# The Kirkwood dipole formula: margin comments

## The statement and its premises

Consider a reaction $\mathrm{A+B}\to\ddagger\to\text{products}$, where $\ddagger$ denotes the activated complex. Its rate constant $k$ in a solvent of static relative permittivity $\varepsilon$ is related to the gas-phase rate constant at the same temperature $T$ by

$$\ln k=\ln k_{\rm gas}+\frac{1}{4\pi\varepsilon_0k_BT}\,\frac{\varepsilon-1}{2\varepsilon+1}\left[\frac{\mu_\ddagger^2}{r_\ddagger^3}-\frac{\mu_A^2}{r_A^3}-\frac{\mu_B^2}{r_B^3}\right].\tag{1}$$

Here $\mu_i$ is the magnitude of the dipole moment of species $i$, and $r_i$ is the radius of the cavity that it occupies. For a unimolecular reaction the term in B is absent. Units are SI, with $\varepsilon_0$ the vacuum permittivity, $k_B$ the Boltzmann constant and $h$ the Planck constant. Energies are per molecule, and are multiplied by the Avogadro constant where they are quoted per mole.

The range of validity of (1) is set by four premises.

- **P1, the rate.** Transition-state theory holds, with reactants in thermal equilibrium, an ideal gas and a dilute solution. The dividing surface is defined by the coordinates of the solute. The transmission coefficient $\kappa$ is the same in the gas and in the solvent.
- **P2, the solute.** Each species, the complex included, is a nonpolarisable point dipole at the centre of a rigid sphere of relative permittivity 1. It has no net charge and no higher multipoles.
- **P3, the solvent.** Outside the sphere lies an infinite, uniform, incompressible, linear and isotropic dielectric with $\varepsilon\ge1$ and no free ions. Its polarisation is in equilibrium with the dipole, also when the solute is at the dividing surface.
- **P4, everything else.** The solvent leaves the geometries and internal partition functions of the species unchanged. The work $w_i^0$ of inserting a species with its dipole switched off cancels between complex and reactants: $w_\ddagger^0=w_A^0+w_B^0$.

## 1. Beside $k_{\rm gas}$: how a rate becomes a difference of free energies

Let $w_i$ be the reversible work, at constant temperature and pressure, of moving one molecule of species $i$ from a fixed position in vacuum to a fixed position in the solvent. The chemical potential of the dilute solute at concentration $c_i$ is then

$$g_i=g_i^\circ+w_i+k_BT\ln\frac{c_i}{c^\circ},\tag{2}$$

where $g_i^\circ$ is the chemical potential of the ideal gas at the standard concentration $c^\circ$. The gas is the case $w_i=0$. Because both positions are fixed, $w_i$ contains no contribution from the translation of the solute.

By P1 the rate per volume is $\kappa(k_BT/h)\,c_\ddagger$. The concentration $c_\ddagger$ follows from the equilibrium condition $g_\ddagger=g_A+g_B$, with the reaction coordinate left out of the partition function of the complex. Inserting (2) into this condition gives

$$\frac{c_\ddagger}{c^\circ}=\frac{c_Ac_B}{(c^\circ)^2}\,e^{-\Delta G^\ddagger/k_BT},\qquad \Delta G^\ddagger=\Delta G^\ddagger_{\rm gas}+w_\ddagger-w_A-w_B,$$

with $\Delta G^\ddagger_{\rm gas}=g_\ddagger^\circ-g_A^\circ-g_B^\circ$. The rate constant is the rate divided by the product of the reactant concentrations. For $n$ reactant molecules, $n=1$ or $2$, it is

$$k=\kappa\,\frac{k_BT}{h}\,(c^\circ)^{1-n}\,e^{-\Delta G^\ddagger/k_BT}.\tag{3}$$

The prefactor is the same in both phases, so it drops out of the ratio:

$$\ln\frac{k}{k_{\rm gas}}=-\frac{w_\ddagger-w_A-w_B}{k_BT}.\tag{4}$$

This cancellation requires that both rate constants refer to concentrations, in the same units. An ideal gas at $c^\circ$, counted in molecules per volume, has the pressure $c^\circ k_BT$. A gas-phase activation free energy referred to a standard pressure $p^\circ$ must therefore be increased by $(1-n)k_BT\ln(c^\circ k_BT/p^\circ)$ before it enters (3). The conversion vanishes for $n=1$.

## 2. Beside $(\varepsilon-1)/(2\varepsilon+1)$: the boundary-value problem

Take one species and drop its index. Put the dipole at the origin along $z$, and let $s$ be the distance from the origin and $\theta$ the polar angle. Apart from the dipole there is no free charge, so the potential $\Phi$ obeys Laplace's equation on each side of the wall $s=r$.

The potential inside is that of the bare dipole plus a part that is regular at the origin. The potential outside vanishes at infinity. With axial symmetry, the regular part is a sum of terms $\alpha_ls^lP_l(\cos\theta)$ and the outer potential is a sum of terms $\beta_ls^{-l-1}P_l(\cos\theta)$, where $P_l$ is a Legendre polynomial. At the wall, $\Phi$ and the normal component of the displacement are continuous:

$$\Phi_{\rm in}=\Phi_{\rm out},\qquad \frac{\partial\Phi_{\rm in}}{\partial s}=\varepsilon\,\frac{\partial\Phi_{\rm out}}{\partial s}.$$

The Legendre polynomials are orthogonal, so these conditions hold for each $l$ separately. For $l\ne1$ there is no source term. The first condition then gives $\alpha_l=\beta_lr^{-2l-1}$, and the second becomes $[l+\varepsilon(l+1)]\beta_l=0$. The bracket is positive, so both coefficients vanish. What remains is $l=1$:

$$\Phi_{\rm in}=\frac{\mu\cos\theta}{4\pi\varepsilon_0s^2}-Rs\cos\theta,\qquad \Phi_{\rm out}=\frac{\mu_e\cos\theta}{4\pi\varepsilon_0s^2}.\tag{5}$$

Since $s\cos\theta=z$, the term in $R$ describes a uniform field of strength $R$ along the dipole. This is the **reaction field**, the field of the polarised solvent inside the cavity. The constant $\mu_e$ is the moment that would produce the outer potential in vacuum.

With (5), the two conditions at the wall read

$$\mu-4\pi\varepsilon_0r^3R=\mu_e,\qquad 2\mu+4\pi\varepsilon_0r^3R=2\varepsilon\mu_e.$$

Their sum is $3\mu=(2\varepsilon+1)\mu_e$. Putting this back into the first gives

$$\mu_e=\frac{3\mu}{2\varepsilon+1},\qquad R=\frac{2f\mu}{4\pi\varepsilon_0r^3},\qquad f(\varepsilon)\equiv\frac{\varepsilon-1}{2\varepsilon+1}.\tag{6}$$

The direction of $R$ can be checked from the bound charge. The polarisation is $\mathbf P=\varepsilon_0(\varepsilon-1)\mathbf E$, where $\mathbf E=-\nabla\Phi_{\rm out}$, and it has no divergence in the solvent. The outward normal of the solvent at the wall points towards the origin, so the wall carries the charge density

$$\sigma=-P_s=-\frac{3f\mu}{2\pi r^3}\cos\theta,$$

with $P_s$ the radial component of $\mathbf P$. For $\varepsilon>1$, negative charge faces the positive end of the dipole. By Coulomb's law its field at the origin is $-(4\pi\varepsilon_0)^{-1}\int\sigma\cos\theta\,d\Omega$ along $z$. The integral of $\cos^2\theta$ over the solid angle is $4\pi/3$, so this field equals $R$ in (6).

## 3. Beside $-\tfrac12\mu R$: why one half

A dipole aligned with a fixed field $R$ has the energy $-\mu R$. The reaction field is proportional to the dipole that causes it, so the work has to be integrated while the dipole grows.

Carry out the transfer that defines $w$ in three reversible steps. Switch the dipole off in vacuum, insert the nonpolar molecule at the cost $w^0$, and switch the dipole on in the solvent. The work done against the dipole's own vacuum field has opposite signs in the first and third steps and cancels. The work done against the reaction field remains.

Represent the dipole by charges $\pm q$ a small distance $d$ apart. Carrying a charge $dq$ from the negative to the positive site, along a uniform field $R'$, costs $-R'd\,dq$, which is $-R'$ times the increase of the moment. When the moment has reached $\lambda\mu$, with $0\le\lambda\le1$, P3 and (6) give $R'=\lambda R$. Hence

$$w-w^0=-\int_0^1\lambda R\,\mu\,d\lambda=-\frac12\mu R=-\frac{f\mu^2}{4\pi\varepsilon_0r^3}.\tag{7}$$

The one half from the integral cancels the 2 in (6), which is why (1) contains neither. The work is reversible and isothermal, so it is a free energy. By P2 and P3 the charging changes no volume, so it adds equally to the Helmholtz and Gibbs energies.

The interaction of the finished dipole with its reaction field is $-\mu R$. Comparison with (7) shows that the remainder, $+\tfrac12\mu R$, is the free energy spent in polarising the solvent.

A second route uses a theorem of electrostatics. Introducing a linear dielectric into the vacuum field $\mathbf E_0$ of fixed charges changes the free energy by $-\tfrac12\int\mathbf P\cdot\mathbf E_0\,dV$. By (5) and (6), the field in the solvent is $3\mathbf E_0/(2\varepsilon+1)$, so $\mathbf P=3f\varepsilon_0\mathbf E_0$. The dipole field has the squared magnitude $(\mu/4\pi\varepsilon_0)^2(1+3\cos^2\theta)/s^6$, and

$$\int_{s>r}\frac{1+3\cos^2\theta}{s^6}\,dV=8\pi\int_r^\infty\frac{ds}{s^4}=\frac{8\pi}{3r^3}.$$

Multiplication by $-\tfrac32f\varepsilon_0(\mu/4\pi\varepsilon_0)^2$ reproduces (7).

## 4. Beside the sign: assembling the formula

Write (7) for the complex and for each reactant. The terms $w_i^0$ cancel by P4. With $\delta$ denoting the value in solution minus the value in the gas, the barrier changes by

$$\delta\Delta G^\ddagger=w_\ddagger-w_A-w_B=-Cf(\varepsilon),\qquad C\equiv\frac{1}{4\pi\varepsilon_0}\left[\frac{\mu_\ddagger^2}{r_\ddagger^3}-\frac{\mu_A^2}{r_A^3}-\frac{\mu_B^2}{r_B^3}\right].\tag{8}$$

Insertion into (4) gives

$$\ln\frac{k}{k_{\rm gas}}=\Lambda f(\varepsilon),\qquad \Lambda\equiv\frac{C}{k_BT},\tag{9}$$

which is (1). Its plus sign is the product of two minus signs: by (7) the reaction field lowers a free energy, and a free energy enters the Boltzmann factor with a negative sign. For $\varepsilon>1$ every polar species is stabilised by its reaction field, $w_i-w_i^0<0$. The reaction is accelerated if this stabilisation is greater for the complex than for the reactants together, $C>0$, and retarded if $C<0$.

## 5. Beside the bracket: a larger dipole is not enough

The bracket compares values of $\mu^2/r^3$, so the size of the complex counts along with its moment. Write $v_i=r_i^3$. Suppose that two reactants associate so that their dipole vectors add, $\boldsymbol\mu_\ddagger=\boldsymbol\mu_A+\boldsymbol\mu_B$, and their cavity volumes add, $v_\ddagger=v_A+v_B$. Over a common denominator the bracket becomes

$$\frac{|\boldsymbol\mu_A+\boldsymbol\mu_B|^2}{v_A+v_B}-\frac{\mu_A^2}{v_A}-\frac{\mu_B^2}{v_B}=-\frac{|v_B\boldsymbol\mu_A-v_A\boldsymbol\mu_B|^2}{v_Av_B(v_A+v_B)}\le0.$$

The solvent cannot accelerate such an association, even when the complex has a larger moment than either reactant. With additive volumes, acceleration requires a moment larger than the magnitude of the vector sum.

The directions of the dipoles are absent from (1) because of the equilibrium assumed in P3. To see this, take a unimolecular reaction in an unchanged cavity, and hold the polarisation in the pattern that belongs to the reactant, with reaction field $\mathbf R_A$. By comment 3, the electrostatic free energy of the complex is then $-\boldsymbol\mu_\ddagger\cdot\mathbf R_A+\tfrac12\boldsymbol\mu_A\cdot\mathbf R_A$. Subtracting its equilibrium value (7) leaves

$$\frac{f\,|\boldsymbol\mu_\ddagger-\boldsymbol\mu_A|^2}{4\pi\varepsilon_0r^3}\ge0.$$

This excess depends on the angle between the two dipoles, and relaxation of the polarisation removes it.

## 6. Beside $\varepsilon$: the effect saturates

The solvent factor and its derivative can be written as

$$f=\frac12-\frac{3}{2(2\varepsilon+1)},\qquad f'=\frac{3}{(2\varepsilon+1)^2}.$$

Thus $f$ rises monotonically from 0 at $\varepsilon=1$ towards $1/2$, and it reaches half of that limit at $\varepsilon=5/2$. The ratio $k/k_{\rm gas}$ lies between 1 and $e^{\Lambda/2}$ for every permittivity.

At fixed temperature, $\ln k$ is a linear function of $f$ with slope $\Lambda$. For two solvents the gas-phase rate constant cancels:

$$\ln\frac{k_2}{k_1}=\Lambda\,\frac{3(\varepsilon_2-\varepsilon_1)}{(2\varepsilon_1+1)(2\varepsilon_2+1)}.\tag{10}$$

Equation (10) survives a weakening of P4. If $w_\ddagger^0-w_A^0-w_B^0$ is nonzero but equal in all the solvents compared, (4) adds the same constant to every $\ln k$. The slope is unchanged, while the intercept at $f=0$ differs from $\ln k_{\rm gas}$ by that constant. The slope fixes the single combination $C$, so it does not determine moments and radii separately.

## 7. Beside $T$: enthalpy and entropy of activation

Temperature enters (1) both explicitly and through $\varepsilon$. Take the moments and radii to be independent of temperature, and write $\varepsilon_T=(\partial\varepsilon/\partial T)_p$. Applying $S=-(\partial G/\partial T)_p$ and $H=G+TS$ to (8) gives

$$\delta\Delta S^\ddagger=Cf'\varepsilon_T,\qquad \delta\Delta H^\ddagger=-C\,(f-Tf'\varepsilon_T).\tag{11}$$

The Arrhenius activation energy is defined as $k_BT^2(\partial\ln k/\partial T)_p$. Differentiating (9) shows that it changes by $-Cf+CTf'\varepsilon_T$, which is $\delta\Delta H^\ddagger$. Its shift therefore differs from the shift of the free-energy barrier by $T\,\delta\Delta S^\ddagger$. If $C<0$ and the permittivity falls on heating, the solvent raises the activation entropy, and it raises the activation enthalpy by more than the free-energy barrier.

## 8. Beside $\ddagger$: does the top of the barrier move?

Premise P4 fixes the geometries and the internal partition functions. For a classical hindered rotation both can be followed explicitly. Take a torsion angle $\chi$ with a constant moment of inertia, a cavity of fixed radius, and the model forms

$$V(\chi)=V_0\sin^2\chi,\qquad \mu^2(\chi)=\mu_A^2\cos^2\chi+\mu_\ddagger^2\sin^2\chi$$

for the gas-phase potential, with $V_0>0$, and for the squared moment. Adding (7) at each angle gives, apart from a constant, the free-energy profile $(V_0-Cf)\sin^2\chi$. As long as $V_0-Cf>0$, the minimum stays at $\chi=0$ and the maxima stay at $\chi=\pm\pi/2$.

Put $b=(V_0-Cf)/k_BT$ and $b_0=V_0/k_BT$. The transition-state rate constant is a thermal velocity factor, equal in both phases, times the Boltzmann weight $e^{-b}$ at the top, divided by the integral over the well:

$$Z(b)=\int_{-\pi/2}^{\pi/2}e^{-b\sin^2\chi}\,d\chi=\pi e^{-b/2}I_0(b/2).$$

The last form follows from $\sin^2\chi=(1-\cos2\chi)/2$ and the integral representation of the modified Bessel function $I_0$. Since $b_0-b=\Lambda f$,

$$\ln\frac{k}{k_{\rm gas}}=\Lambda f+\ln\frac{Z(b_0)}{Z(b)}.\tag{12}$$

For large $b$, Laplace's method gives $Z\simeq\sqrt{\pi/b}$, so for two high barriers the second term approaches $\tfrac12\ln(b/b_0)$. It expresses the change in the width of the well, and it is the term that P4 sets to zero.

## 9. Numerical illustration: C–N rotation in dimethylformamide

Model the rotation about the carbonyl C–N bond of dimethylformamide, $\mathrm{HC(O)N(CH_3)_2}$, as a unimolecular passage from a planar reactant through a complex twisted by $\pi/2$. All molecular and solvent parameters below are assumed, so the results are those of the model.

Assume a moment of 4 D (debye) for the planar form and 3 D for the twisted form, with a common cavity radius of 0.3 nm. Assume also $\kappa=1$ and a gas-phase activation free energy of 80 kJ/mol, which includes both senses of rotation. The temperature is 300 K, and (3) gives $k_{\rm gas}$ = 0.0736 s⁻¹.

The quantity $\mu^2/(4\pi\varepsilon_0r^3)$ is 35.7 kJ/mol for the reactant and 20.1 kJ/mol for the complex. Hence $C$ = −15.6 kJ/mol and $\Lambda$ = −6.26. Since $C$ is negative, a dielectric raises the barrier and slows the rotation. Equations (8) and (9) give the following values for four model solvents of assumed permittivity.

| Medium | $\varepsilon$ | $f$ | $\delta\Delta G^\ddagger$ (kJ/mol) | $k/k_{\rm gas}$ | $k$ (s⁻¹) |
|---|---|---|---|---|---|
| Gas | 1 | 0 | 0 | 1 | 0.0736 |
| Solvent I | 2 | 0.200 | 3.12 | 0.286 | 0.0211 |
| Solvent II | 5 | 0.364 | 5.68 | 0.103 | 0.00756 |
| Solvent III | 20 | 0.463 | 7.24 | 0.0550 | 0.00405 |
| Solvent IV | 80 | 0.491 | 7.66 | 0.0464 | 0.00341 |
| Limit | $\infty$ | 1/2 | 7.81 | 0.0437 | 0.00322 |

The table shows the saturation of comment 6: the step from the gas to solvent I changes $\ln k$ by more than the whole step from solvent II to solvent IV.

If the permittivity of solvent III is assumed to fall by 0.1 per kelvin, (11) gives $\delta\Delta S^\ddagger$ = 2.79 J/(mol K) and $\delta\Delta H^\ddagger$ = 8.07 kJ/mol. The enthalpy shift exceeds the free-energy shift in the table, as comment 7 requires.

With an assumed torsional barrier $V_0$ of 80 kJ/mol, the second term of (12) in solvent IV is 0.0465, against −3.07 for the first. For a common radius the first term scales as $r^{-3}$. Taking an assumed radius of 0.33 nm instead changes it to −2.31, a larger change than the one due to the width of the well.

The permittivity $\varepsilon$ is varied in the figure, which shows $\ln(k/k_{\rm gas})$ at 300 K and fixed moments, from (9) for both radii and from (12) for $r$ = 0.3 nm and $V_0$ = 80 kJ/mol. The curves from (9) reach half of their limit at $\varepsilon=5/2$ and then level off, towards $\Lambda/2$ = −3.13 for the smaller radius. For every $\varepsilon>1$ the width of the well shifts the result only slightly, while enlarging the cavity to 0.33 nm removes 25% of the solvent's effect on $\ln k$.

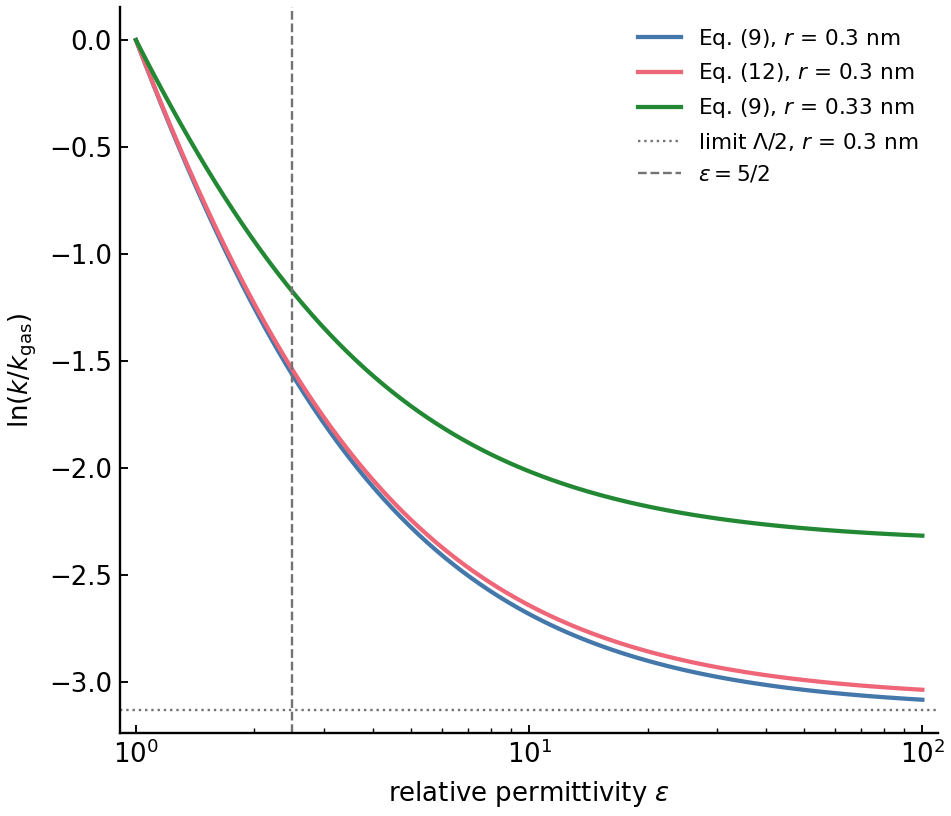

With the original radius, solvent IV lowers the free energy of the planar form by 17.51 kJ/mol and that of the twisted form by 9.85 kJ/mol through their reaction fields. The difference of 7.66 kJ/mol is added to the barrier, and by (1) the model rotation is slower than in the gas by a factor of 21.6.